## Resistivity and drift thickness from striped apertures

**Problem.** Five model GaN current-aperture transistors share one drift layer. Aperture width $a$ and pitch $p$ keep $a/p=1/3$; the central device has 4 µm apertures at 12 µm pitch. $R$ is the resistance from aperture to back contact times the full cell area, with other series resistances subtracted. The data are made for the exercise and rounded.

| $a$ (µm) | $p$ (µm) | $R$ (mΩ cm²) |
|---|---|---|
| 2 | 6 | 1.282 |
| 3 | 9 | 1.317 |
| 4 | 12 | 1.358 |
| 5 | 15 | 1.401 |
| 6 | 18 | 1.437 |

Errors in $R$ are independent, with mean zero and standard deviation $\sigma=$ 0.003 mΩ cm². All aperture widths share one unknown offset $\delta a$, with mean zero and standard deviation $\sigma_a=$ 0.2 µm, independent of the errors in $R$. Find the resistivity $\rho$ and the drift thickness $L$.

**Premises.** Ohmic, isotropic, uniform layer; long stripes; equipotential apertures and back contact; insulating surface between apertures.

### 1. Constriction resistance

Take one cell, $|x|<p/2$, with depth $y>0$ and $z=x+iy$. Let $s=\sin(\pi a/2p)$ and define $w=u+iv$ by

$$\sin\frac{\pi z}{p}=s\,\sin\frac{\pi w}{p},\qquad |u|\le \frac p2,\quad v\ge0.$$

- Aperture: $v=0$.
- Insulating surface and cell sides: $u=\pm p/2$, so the normal derivative of $v$ vanishes.

Hence $\rho J v$ is the magnitude of the voltage from the aperture in an infinitely deep layer, where $J$ is the current density averaged over the cell. For $y\to\infty$, $\sin(\pi z/p)\to\frac{i}{2}e^{-i\pi z/p}$, and likewise for $w$. Therefore

$$v\to y+\frac{p}{\pi}\ln\frac1s .$$

For a thick layer,

$$R=\rho L+\frac{\rho p}{\pi}\ln\frac{1}{\sin(\pi a/2p)} .$$

At $a/p=1/3$, $s=1/2$, so the model is a straight line in $p$:

$$R=R_0+bp,\qquad R_0=\rho L,\quad b=\kappa\rho,\quad \kappa=\frac{\ln 2}{\pi}.$$

### 2. Inference

With $N=5$, means $\bar p,\bar R$, and $S=\sum(p_i-\bar p)^2$, least squares gives

$$b=\frac1S\sum(p_i-\bar p)R_i,\qquad R_0=\bar R-b\bar p,$$

$$\rho=\frac b\kappa,\qquad L=\frac{R_0}{\rho}=\kappa\left(\frac{\bar R}{b}-\bar p\right).$$

The data yield

- $b=$ 0.0131 mΩ cm² per µm and $R_0=$ 1.201 mΩ cm²;
- $\rho=$ 0.595 Ω cm;
- $L=$ 20.2 µm.

The sum of squared residuals over $\sigma^2$ is 2.04, below its expected value $N-2=3$.

The plot below shows the five resistances against pitch at fixed $a/p=1/3$, with the least-squares line extended to $p=0$. There the line meets the horizontal level $R_0=\rho L$, the resistance of the drift layer without constriction. The height of the line above this level is the constriction term $bp$, whose slope gives $\rho$.

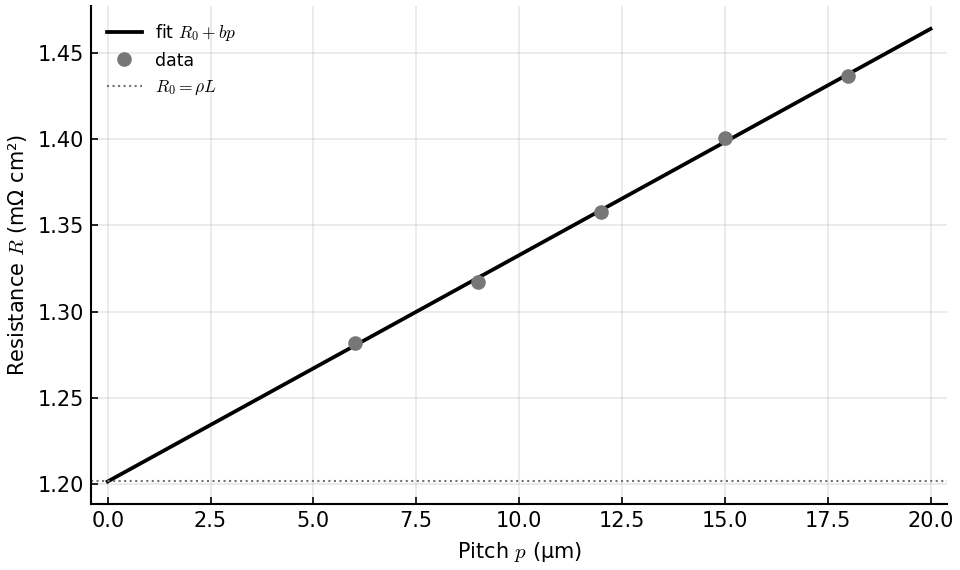

### 3. Random errors

Since $\sum(p_i-\bar p)=0$, $\bar R$ and $b$ are uncorrelated, with variances $\sigma^2/N$ and $\sigma^2/S$. Thus $\sigma_\rho=\sigma/(\kappa\sqrt S)$. To first order,

$$\delta L=\kappa\left(\frac{\delta\bar R}{b}-\frac{\bar R\,\delta b}{b^2}\right),\qquad
\sigma_L=\frac{\kappa\sigma}{b}\sqrt{\frac1N+\frac{\bar R^2}{b^2S}} .$$

Numerically, $\sigma_\rho=$ 0.014 Ω cm and $\sigma_L=$ 0.55 µm.

The product $\rho L=R_0$ has standard deviation $\sigma\sqrt{1/N+\bar p^2/S}$. Its relative error is 0.34 %, smaller than the 2.7 % of $L$.

### 4. Common width offset

If the true width is $a+\delta a$, the change in $R$ follows from

$$\frac{\partial R}{\partial a}=-\frac{\rho}{2}\cot\frac{\pi a}{2p}=-\frac{\sqrt3}{2}\rho\quad\text{at } a/p=\tfrac13 .$$

This is independent of $p$. To first order the offset leaves $b$ and $\rho$ unchanged and shifts the fitted $L$ by $-(\sqrt3/2)\,\delta a$. Independent errors add in quadrature:

$$\sigma_{L,\mathrm{tot}}=\sqrt{\sigma_L^2+\tfrac34\sigma_a^2},$$

which is 0.58 µm.

### 5. Finite thickness

Differentiating the map gives

$$\left(\frac{dw}{dz}\right)^2=1+\frac{1-s^2}{s^2-\sin^2(\pi z/p)} .$$

For $0<x<p/2$ its imaginary part is positive. As $dw/dz\to1$ at depth, $\partial v/\partial x>0$ there. At depth $L$, $v$ therefore lies between its values at $x=0$ and $x=p/2$:

$$v_-=\frac p\pi\operatorname{arsinh}\frac{\sinh(\pi L/p)}{s},\qquad v_+=\frac p\pi\operatorname{arcosh}\frac{\cosh(\pi L/p)}{s}.$$

Let $h$ be harmonic in the finite layer, 0 on the aperture and 1 on the back contact, with the same insulating boundaries. The maximum principle gives $v_-h\le v\le v_+h$. Through the aperture the flux of $v$ is $p$; call that of $h$ $F$. Then $v_-F\le p\le v_+F$, and since $R=\rho p/F$,

$$\rho v_-\le R\le\rho v_+ .$$

The thick-layer formula lies in the same interval, so its error is at most $\rho(v_+-v_-)$. At the inferred values this bound is largest for the widest pitch, where it equals $g\sigma$ with $g=$ 0.15.

An estimate $\theta=\sum c_iR_i$ has $\sigma_\theta=\sigma\sqrt{\sum c_i^2}$. By the Cauchy–Schwarz inequality, errors of at most $g\sigma$ shift it by at most $\sqrt N\,g\,\sigma_\theta$, which is 0.33 $\sigma_\theta$. This holds for $\rho$, and to first order for $L$ with $\sigma_L$.

**Result.** $\rho=$ 0.595 ± 0.014 Ω cm and $L=$ 20.2 ± 0.6 µm (one standard deviation, without the thickness bound of section 5). In the central device the constriction contributes $b\bar p=$ 0.158 mΩ cm², or 11.6 % of the fitted $R$.